# The thickness of the first aperture and the line-of-sight floor

## The floor and its premises

Nitrogen at pressure $p_0$ and temperature $T$ fills the specimen chamber of a variable-pressure electron microscope. It enters the column through an aperture of radius $b$, crosses a pumped intermediate chamber, and reaches the downstream chamber through a coaxial aperture of radius $a$ at distance $d$. I first derive the floor on the downstream pressure for a first aperture of zero thickness. Then I make that aperture a cylindrical bore of length $L$, with $d$ measured from its exit plane.

Both calculations rest on these premises:

- The flow is steady, the gas arriving from the specimen chamber is Maxwellian, and molecules do not collide with one another in or between the apertures.
- Walls are at $T$ and re-emit the molecules that strike them with the cosine law.
- The second aperture is thin, and the first is a point as seen from it: $b/a\to0$ and $b/d\to0$ at fixed $L/b$.
- Molecules entering the downstream chamber are scattered by its walls into a uniform gas at pressure $p_2$ before they are removed.

Throughput means $k_BT$ times the number of molecules per unit time. For molecular mass $m$ the mean speed is $\bar v=\sqrt{8k_BT/\pi m}$, and the throughput incident on the first aperture is $Q_0=p_0\pi b^2\bar v/4$. I write $Q$ for the part that gets through. The speed $S_2$ is the total speed of removal from the downstream chamber: the pump's speed $S_p$ plus the conductance $\pi a^2\bar v/4$ for return through the second aperture.

A thin aperture passes everything incident on it, so $Q=Q_0$. Its throughput per unit solid angle, at angle $\theta$ to the axis, is $(Q_0/\pi)\cos\theta$. The second aperture subtends the half-angle $\theta_0=\arctan(a/d)$ and receives directly the fraction

$$f_0=\int_0^{\theta_0}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_0=\frac{a^2}{a^2+d^2}.\tag{1}$$

For any direct fraction $f$, the downstream balance is $S_2p_2=fQ+Q_s$. Here $Q_s\ge0$ counts the arriving molecules that have met a surface beyond the first aperture. A larger intermediate pump can reduce $Q_s$, but it cannot act on molecules that meet no surface on the way. Hence

$$p_2\ge p_{\min}=\frac{fQ}{S_2},\tag{2}$$

and with $f=f_0$ the floor is $Qa^2/[S_2(a^2+d^2)]$.

## Where thinness enters

Thinness enters through the cosine pattern in (1); the balance (2) does not use it. To see what the pattern requires, I define brightness as throughput per unit projected area and unit solid angle, divided by its value in the specimen gas. Without collisions it is constant along a straight path. Every line traced backward through a thin aperture ends in the specimen gas and has brightness 1, which leaves the projected area, proportional to $\cos\theta$, as the whole angular dependence.

In a bore, some of those lines end on the wall. I measure lengths in bore diameters,

$$\varepsilon=\frac{L}{2b},\qquad u=\frac{z}{2b},$$

with $z$ the distance from the entrance. The wall has a brightness $g(u)$, the same in all directions by the cosine law and equal to the local impingement rate divided by that in the specimen gas. Molecules that return from the intermediate chamber belong to $Q_s$, so in finding $g$ I let nothing enter through the exit.

Viewed along $\theta$, a cross-section lying $w$ diameters behind the exit is displaced from the exit disc by $q=w\tan\theta$ diameters. The two discs overlap in the area fraction

$$A(q)=\frac{2}{\pi}\left(\arccos q-q\sqrt{1-q^2}\right),\qquad A'(q)=-\frac{4}{\pi}\sqrt{1-q^2},\tag{3}$$

for $q\le1$, and $A=0$ beyond. The fraction of backward lines ending on the wall between $w$ and $w+dw$ is therefore $-A'(w\tan\theta)\tan\theta\,dw$. Each of them lacks the brightness $1-g$. With $w=\varepsilon-u$, the emitted pattern becomes $(Q_0/\pi)B(\theta)\cos\theta$, where for $\varepsilon\tan\theta\le1$

$$B(\theta)=1-\frac{4}{\pi}\tan\theta\int_0^\varepsilon[1-g(u)]\sqrt{1-(\varepsilon-u)^2\tan^2\theta}\;du.\tag{4}$$

Since $B(0)=1$, the bore leaves the axial intensity unchanged and takes molecules from oblique directions. To find how many, I need $g$.

## The brightness of the wall

The fraction of incident molecules that travel a distance $u$ without touching the wall is the cosine-weighted average of $A(u\tan\theta)$. Integrating by parts, with $\sin^2\theta=q^2/(q^2+u^2)$, I get

$$D(u)=\frac{4}{\pi}\int_0^1\frac{q^2\sqrt{1-q^2}}{q^2+u^2}\,dq=\left(\sqrt{1+u^2}-u\right)^2.$$

A wall ring of width $du$ has area $4\pi b^2\,du$ and receives the throughput $-Q_0D'(u)\,du$ straight from the entrance. That contributes the brightness

$$F(u)=-\frac{D'(u)}{4}=\frac{1+2u^2}{2\sqrt{1+u^2}}-u.\tag{5}$$

Because the entrance disc has brightness 1, $F(u)$ is also the share of a wall element's cosine-weighted view taken by a cross-section at distance $u$. A ring at that distance takes the share $K(u)\,du$, with

$$K(u)=-F'(u)=1-\frac{u(2u^2+3)}{2(1+u^2)^{3/2}}.$$

Its derivative is $K'=-\tfrac32(1+u^2)^{-5/2}$, so $K$ falls from 1 toward 0 and $|F'|\le1$. Adding what the wall receives from the entrance and from itself gives Clausing's integral equation,

$$g(u)=F(u)+\int_0^\varepsilon K(|u-u'|)\,g(u')\,du'.\tag{6}$$

I can extract what I need without solving it. If the same gas stood on both sides of the bore, it would be in equilibrium and the wall would have brightness 1. That state is the sum of my problem and its mirror image, so $g(u)+g(\varepsilon-u)=1$. Also, (6) gives $g(u)\ge F(u)\ge\tfrac12-u$. These two facts, with $g\ge0$, yield

$$\int_0^\varepsilon g\,du=\frac{\varepsilon}{2},\qquad 0\le g\le1,\qquad \left|g-\tfrac12\right|\le\varepsilon.\tag{7}$$

## The first correction

The direct fraction is the ratio of the beam throughput to the total throughput, and the bore changes both.

**The total.** The ring at $u$ emits $4Q_0\,g\,du$, of which the share $F(\varepsilon-u)$ leaves through the exit. The transmission probability $W=Q/Q_0$ is thus

$$W=D(\varepsilon)+4\int_0^\varepsilon g(u)F(\varepsilon-u)\,du.\tag{8}$$

Putting $g=\tfrac12$ and using (5) gives $W_0=[1+D(\varepsilon)]/2$: half of the molecules that strike the wall get through. The remainder is $4\int(g-\tfrac12)F(\varepsilon-u)\,du$. Since $g-\tfrac12$ integrates to zero, I may subtract the constant $F(\varepsilon/2)$ from $F$, and the difference is at most $|u-\varepsilon/2|$ in magnitude. By (7) the remainder is then at most $4\cdot\varepsilon\cdot\varepsilon^2/4$, so

$$W_0=1+\varepsilon^2-\varepsilon\sqrt{1+\varepsilon^2},\qquad |W-W_0|\le\varepsilon^3.\tag{9}$$

Expanding, $W=1-\varepsilon+\varepsilon^2+O(\varepsilon^3)$ and $1/W=1+\varepsilon+O(\varepsilon^3)$.

**The beam.** I require $\varepsilon a/d\le1$, so that (4) holds over the whole cone. Replacing its square root by 1 and using (7) gives

$$B(\theta)=1-\frac{2\varepsilon}{\pi}\tan\theta+R(\theta).$$

Because $0\le1-\sqrt{1-y^2}\le y^2$ for $0\le y\le1$, the remainder $R$ lies between 0 and $4(\varepsilon\tan\theta)^3/3\pi$. I integrate $2B\sin\theta\cos\theta$ up to $\theta_0$ and obtain the beam throughput

$$fQ=Q_0f_0\,(1-\varepsilon\eta+r),\qquad 0\le r\le\frac{4}{3\pi}\left(\frac{\varepsilon a}{d}\right)^3,\tag{10}$$

where

$$\eta=\frac{2}{\pi}\,\frac{\theta_0-\sin\theta_0\cos\theta_0}{\sin^2\theta_0}.$$

**The ratio.** Dividing (10) by $Q=WQ_0$,

$$\frac{f}{f_0}=\frac{1-\varepsilon\eta+r}{W}=1+\varepsilon(1-\eta)-\varepsilon^2\eta+O(\varepsilon^3).\tag{11}$$

To first order in the thickness, the floor is therefore

$$\boxed{\;p_{\min}=\frac{Qa^2}{S_2(a^2+d^2)}\left[1+\frac{L}{2b}(1-\eta)\right]\;}\tag{12}$$

The sign follows from

$$\frac{d\eta}{d\theta_0}=\frac{4}{\pi}\,\frac{\sin\theta_0-\theta_0\cos\theta_0}{\sin^3\theta_0}>0.$$

The function $\eta$ starts as $4\theta_0/3\pi$ and rises to 1 at $\theta_0=\pi/2$. There the correction vanishes, as it must when the second aperture collects the whole hemisphere. For any smaller cone the first-order correction is positive, so at given $Q$ the thin-aperture expression remains a lower bound to this order, and the floor lies above it. For a narrow cone the relative rise tends to $L/2b$. The thickness is thus to be compared with the bore's own diameter, and increasing $d$ does not remove the correction.

## Its size in the microscope column

I take nitrogen with $m$ = 28 amu at $T$ = 300 K and $p_0$ = 1 Pa. The column is a model with these assumed parameters, and the numbers below are the model's.

| Assumed parameter | Value |
|---|---|
| First aperture radius $b$ | 100 µm |
| Bore length $L$ | 20 µm |
| Second aperture radius $a$ | 500 µm |
| Separation $d$ | 10 mm |
| Downstream pump speed $S_p$ | 0.01 m³/s |
| Hard-sphere molecular diameter $\sigma$ | 0.4 nm |

The mean free path in the specimen chamber, $k_BT/(\sqrt2\,\pi\sigma^2p_0)$, is 5.8 mm, or 29 bore diameters, and I treat the flow as collisionless. The mean speed is 476 m/s, which gives $Q_0$ = 3.74 × 10⁻⁶ Pa m³/s and $S_2$ = 0.0101 m³/s. The geometry gives $f_0$ = 0.00249, $\varepsilon$ = 0.10 and $\eta$ = 0.0212.

From (9), $W_0$ = 0.9095, and $W$ differs from it by at most 0.001. With $W_0$ the throughput into the column is $Q$ = 3.40 × 10⁻⁶ Pa m³/s. For this throughput the thin-aperture floor is 8.41 × 10⁻⁷ Pa, while (12) gives 9.23 × 10⁻⁷ Pa. **The first correction raises the floor by 9.8 %**, about a tenth.

The bounds in (9) and (10), inserted in the first form of (11), cover all higher orders. They confine $f/f_0$ between 1.0960 and 1.0984, an interval that contains the first-order value 1.0979.

To follow the result to thicker plates, I solve (6) by the midpoint rule on 20 equal cells, take $W$ from (8), and form $(1-\varepsilon\eta)/W$. The omitted $r$ is at most 6.6 × 10⁻⁶ in these three cases.

| $L$ (µm) | $\varepsilon$ | $W$, numerical | $f/f_0$, first order | $f/f_0$, numerical |
|---|---|---|---|---|
| 20 | 0.10 | 0.909 | 1.098 | 1.098 |
| 50 | 0.25 | 0.801 | 1.245 | 1.241 |
| 100 | 0.50 | 0.672 | 1.489 | 1.472 |

The first-order factor is the larger in each case. When the bore is as long as its radius, it exceeds the numerical one by 1.2 %.

The model has $b/a$ = 0.20, so I also check that the rise survives without the point-source limit. Every line from the exit disc to the second aperture has $\tan\theta\le\tau=(a+b)/d$. An exit element of brightness 1 sends the fraction $\cos^4\theta\,dA/(\pi d^2)$ of its share of $Q_0$ to an element $dA$ of the second aperture. No line is brighter than 1, and those starting within $b-L\tau$ of the axis trace back to the specimen gas. For $2\varepsilon\tau<1$ this gives

$$\frac{a^2}{d^2}\,\frac{(1-2\varepsilon\tau)^2}{(1+\tau^2)^2}\le\frac{fQ}{Q_0}\le\frac{a^2}{d^2}.$$

Together with (9), it places $f/f_0$ between 1.067 and 1.103 for the finite source, so the floor still lies above the thin-aperture value.

## Fixed throughput and fixed specimen pressure

Equation (12) compares apertures at equal $Q$. If I hold the specimen pressure and $b$ fixed instead, $Q_0$ is fixed, and (2) and (10) give

$$p_{\min}=\frac{p_0\pi b^2\bar v}{4S_2}\,\frac{a^2}{a^2+d^2}\,(1-\varepsilon\eta+r).$$

Going from zero thickness to 20 µm then lowers the throughput into the intermediate chamber by 9.0 %, but lowers the floor by just 0.21 %. The bore removes gas mainly from directions that would have missed the second aperture. The rise in (12) is, to first order, the difference between these two reductions: the thin-aperture formula, supplied with the reduced $Q$, credits the axial beam with a loss that fell on the oblique molecules.

The floor $p_{\min}$, divided by its value at zero thickness, is plotted against the bore length for both comparisons, with $b$ = 100 µm, $a$ = 500 µm and $d$ = 10 mm. At fixed $Q$ it rises almost linearly, by 47 % at $L$ = 100 µm, and the three numerical values lie just below the first-order line (12). At fixed $p_0$ the same bore lowers it by only 1.1 %.

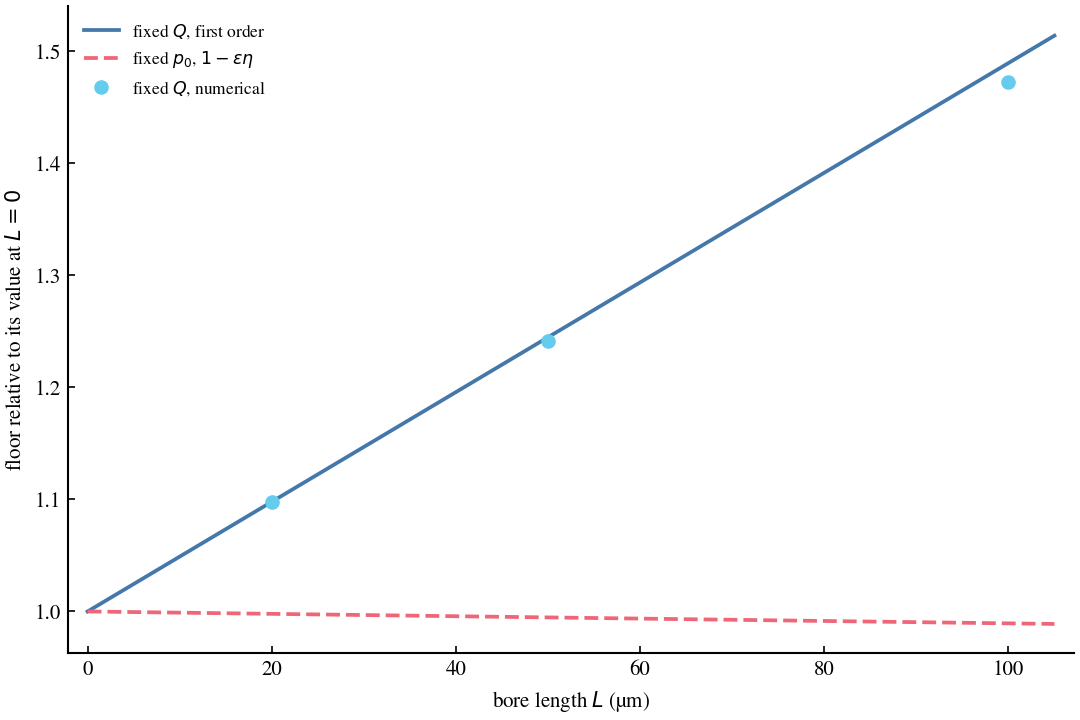

